# Grain-boundary capacity of a polysilicon back layer and its loss by grain growth

A polysilicon layer on the back of a wafer offers a dissolved metal two kinds of site: lattice sites inside the grains and sites on the grain boundaries. Binding at the boundaries lets the layer hold more metal per volume than the wafer does. Grain growth removes boundary area, so this excess capacity shrinks during a drive-in. The derivation below gives the capacity, its decay with time and the amount of metal returned to the wafer.

## Premises and symbols

1. The wafer and the grain interiors have the same density $N$ of lattice sites for the metal and the same free energy per dissolved atom, apart from configurational entropy.
2. Boundaries are surfaces of zero volume. They carry $N_b$ sites per area, all with the same binding free energy $E>0$. Moving one atom from a lattice site to a boundary site lowers the free energy by $E$, configurational entropy excluded.
3. Each site holds at most one atom, and atoms on different sites do not interact. No metal precipitates, and no other trap is present.
4. The temperature $T$ is constant, and the metal stays in equilibrium between wafer, grain interiors and boundaries while the grains grow.
5. $N_b$, $E$ and $N$ do not change during growth.

The metal concentration in the lattice is $C$, the lattice occupancy is $x=C/N$, and the boundary occupancy is $\theta$. The abbreviation $K=\exp[E/(k_BT)]$ is used throughout. The layer coefficient $k$ is the total metal per layer volume divided by $C$.

## Step 1: boundary area per volume

Let $S_V$ be the boundary area per layer volume, with each boundary counted once. Send a bundle of parallel test lines through the layer, $n$ lines per cross-sectional area. The line length per volume is then $n$.

A boundary patch of area $dS$, whose normal makes an angle $\vartheta$ with the lines, presents the projected area $|\cos\vartheta|\,dS$. It is crossed by $n|\cos\vartheta|\,dS$ lines. Dividing the crossings per volume by the line length per volume, and averaging over all line directions with equal weight per solid angle, gives the crossings per length:

$$
P_L=S_V\langle|\cos\vartheta|\rangle
=S_V\int_0^{\pi/2}\cos\vartheta\,\sin\vartheta\,d\vartheta
=\frac{S_V}{2}.
$$

The integral covers one hemisphere, which suffices because $|\cos\vartheta|$ is the same in both. Define the grain size $g$ as the mean distance between crossings, $g=1/P_L$. Then

$$
S_V=\frac{s}{g},\qquad s=2.
$$

Another definition of grain size changes the number $s$. The symbol is therefore kept in the formulas, with $s$ constant during growth. The density of boundary sites per layer volume is

$$
M=\frac{sN_b}{g}.
$$

## Step 2: equilibrium between lattice and boundary

Consider a unit volume of layer with $n_b=M\theta$ atoms on boundaries and $n_l=Nx$ atoms in the lattice. The atoms on the boundaries can be arranged in $\binom{M}{n_b}$ ways. For large numbers of sites and atoms, Stirling's formula gives

$$
\ln\binom{M}{n_b}\simeq -M\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right].
$$

The lattice contributes the same expression with $N$ and $x$. Up to a constant at fixed total metal, the free energy is

$$
G=-En_b+k_BT\,M\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right]
+k_BT\,N\left[x\ln x+(1-x)\ln(1-x)\right].
$$

Moving atoms to the boundary at fixed $n_b+n_l$ means $dn_l=-dn_b$, so $d\theta=dn_b/M$ and $dx=-dn_b/N$. Therefore

$$
\frac{dG}{dn_b}=-E+k_BT\ln\frac{\theta}{1-\theta}-k_BT\ln\frac{x}{1-x}.
$$

The second derivative is

$$
\frac{d^2G}{dn_b^2}=k_BT\left[\frac{1}{M\theta(1-\theta)}+\frac{1}{Nx(1-x)}\right]>0,
$$

so the zero of the first derivative is a minimum. Setting it to zero gives

$$
\frac{\theta}{1-\theta}=K\,\frac{x}{1-x}
\quad\Longrightarrow\quad
\theta=\frac{Kx}{1+(K-1)x}.
$$

By premise 1, equal chemical potentials in the wafer and the grain interiors require equal lattice occupancies. The same $C$ therefore applies to both.

## Step 3: the layer coefficient

The total metal per layer volume is $C+M\theta$. Insert $x=C/N$ and divide by $C$:

$$
k(C)=1+\frac{sN_b}{g}\,\frac{K}{N+(K-1)C}.
$$

The first term counts the lattice atoms and the second the boundary atoms. When $(K-1)C/N\ll1$, the denominator reduces to $N$, and the coefficient no longer depends on concentration:

$$
\boxed{k=1+\frac{sN_b}{gN}\exp\!\left(\frac{E}{k_BT}\right)}
$$

The dilution condition contains $K$. A small lattice occupancy $x$ does not suffice by itself: the product $(K-1)x$ must be small.

The excess capacity is

$$
\chi=k-1=\frac{sN_bK}{gN}.
$$

It is the number of boundary atoms per layer volume divided by the lattice concentration.

## Step 4: grain growth

Assume that boundaries move at a velocity proportional to the driving pressure, and that this pressure is proportional to boundary energy divided by grain size. With constant mobility, constant boundary energy and a grain structure that keeps its shape statistics, the mean size obeys

$$
\frac{dg}{dt}=\frac{A}{2g},
$$

where the constant $A$ has the unit of area per time. Multiplying by $2g$ gives $d(g^2)/dt=A$. Integration from $g=g_0$ at $t=0$ yields

$$
g^2=g_0^2+At.
$$

## Step 5: decay of the excess capacity

With the other factors constant, $\chi$ is proportional to $1/g$. Let $\chi_0$ be its value at $t=0$. Then

$$
\boxed{\frac{\chi(t)}{\chi_0}=\frac{g_0}{g(t)}=\left(1+\frac{At}{g_0^2}\right)^{-1/2}}
$$

Three consequences follow.

**Time to a given loss.** Let $r=\chi/\chi_0$ be the remaining fraction. Solving for time gives

$$
t_r=\frac{g_0^2}{A}\left(\frac{1}{r^2}-1\right).
$$

Half the excess capacity is lost at $t=3g_0^2/A$.

**Decay of the whole coefficient.** The decay law applies to $k-1$. The lattice term remains, so

$$
\frac{k(t)}{k(0)}=\frac{1+r\chi_0}{1+\chi_0}=r+\frac{1-r}{1+\chi_0},
$$

which is larger than $r$ for $r<1$.

**Limit on the benefit of fine grains.** Writing the capacity with $g_0$ explicit gives

$$
\chi(t)=\frac{sN_bK}{N\sqrt{g_0^2+At}}<\frac{sN_bK}{N\sqrt{At}}.
$$

For fixed $A$ and $t$, a finer starting grain raises the final capacity at most to the bound on the right. Once $At\gg g_0^2$, the final capacity is set by the growth during the drive-in, and refining the starting grain gains little.

## Step 6: metal returned to the wafer

Let the wafer have thickness $W$ and the back layer thickness $d$. The metal amount $Q$ per wafer area is fixed, with no loss to the surroundings. In the dilute range, the balance is

$$
Q=CW+kCd
\quad\Longrightarrow\quad
C=\frac{Q}{W+kd}.
$$

The share held by the layer is

$$
f=\frac{kCd}{Q}=\frac{kd}{W+kd}.
$$

As the grains grow, $k$ falls, $C$ rises and $f$ falls. If $C_0$ and $C_1$ are the wafer concentrations at the start and the end, the amount returned per wafer area is

$$
\Delta Q=W(C_1-C_0).
$$

The product $kd$ is the wafer thickness that would hold as much metal as the layer. Comparing $kd$ with $W$ shows whether the layer or the wafer holds the larger share.

## Numerical illustration: cobalt during a drive-in

Take a model cobalt solute in a wafer with a polysilicon back layer. The drive-in lasts 7200 s at 1100 °C, which is 1373.15 K. The wafer is 0.7 mm thick, the layer is 1000 nm thick, and the total cobalt amount is 10¹² cm⁻².

The following model parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Binding free energy $E$ | 1.5 eV |
| Boundary site density $N_b$ | 10¹⁵ cm⁻² |
| Lattice site density $N$ | 5 × 10²² cm⁻³ |
| Starting grain size $g_0$ | 100 nm |
| Growth constant $A$ | 30 nm²/s |

The grain size is the mean intercept of Step 1, so $s=2$.

**Binding factor.** At the drive-in temperature, $k_BT$ is 0.1183 eV, and $K$ is 3.20 × 10⁵.

**Starting capacity.** Inserting $g_0$ into the formula for $\chi$ gives $\chi_0$ = 1280.

**Growth.** The ratio $At/g_0^2$ is 21.6. The grain size at the end is 475 nm, and the remaining fraction of excess capacity is 0.210. Half of the excess capacity is already lost after 1000 s.

**Wafer balance.** The formulas of Step 6 give the remaining entries:

| Quantity | Start | End |
|---|---|---|
| Grain size $g$ (nm) | 100 | 475 |
| Layer coefficient $k$ | 1280 | 270 |
| Equivalent wafer thickness $kd$ (mm) | 1.28 | 0.270 |
| Wafer concentration $C$ (cm⁻³) | 5.05 × 10¹² | 1.03 × 10¹³ |
| Share in the layer $f$ | 0.647 | 0.279 |
| Boundary occupancy $\theta$ | 3.2 × 10⁻⁵ | 6.6 × 10⁻⁵ |

The layer holds more than half of the cobalt at the start and less than half at the end. Grain growth returns 3.68 × 10¹¹ cm⁻² to the wafer and multiplies the wafer concentration by 2.04.

**Dilution check.** At the end, $(K-1)C/N$ is 6.6 × 10⁻⁵. Solving the balance with the concentration-dependent coefficient of Step 3 raises the final wafer concentration by a relative amount of 1.8 × 10⁻⁵. The dilute formula therefore serves for this model.

**Effect of a finer starting grain.** The final excess capacity is 269, while the bound for vanishing starting grain size is 276. With the same $A$ and drive-in time, refining the starting grain could raise the final excess capacity by at most 2.3 percent. In this model, a smaller product $At$ is the more effective way to keep cobalt in the layer: without growth, the excess capacity would stay at 1280.

How long does a finer starting grain keep its advantage in excess capacity? The plot shows $\chi(t)$ during the drive-in for three starting grain sizes, together with the bound for vanishing $g_0$, at 1100 °C with $A$ = 30 nm²/s and the tabulated $E$, $N_b$ and $N$. Each curve first stays near its starting value and then bends towards the common bound, the finest grain earliest, so most of the initial difference is gone by the end.

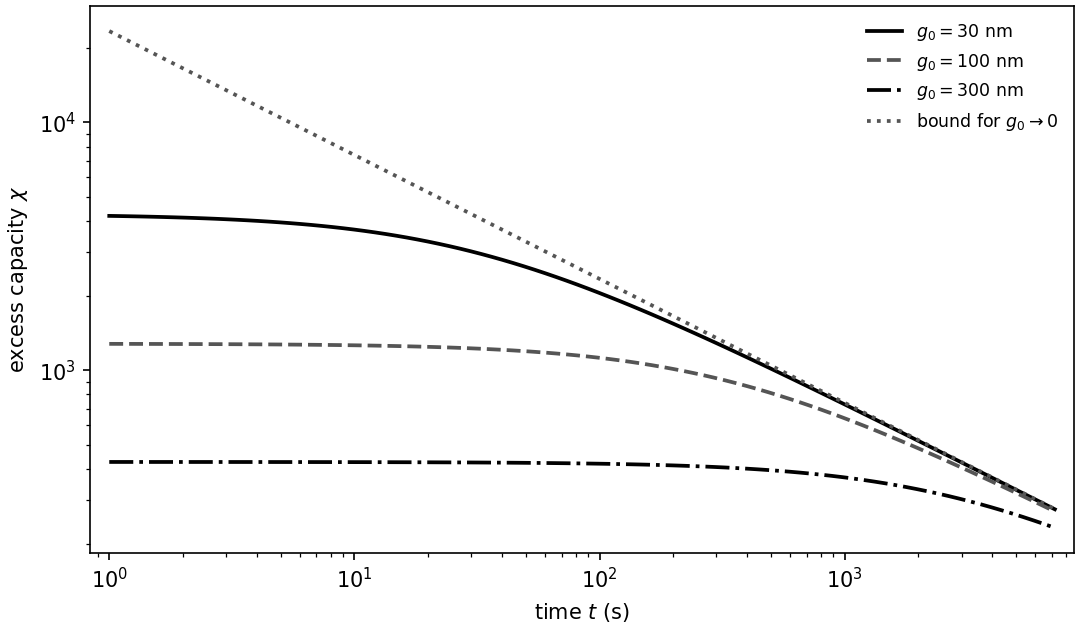

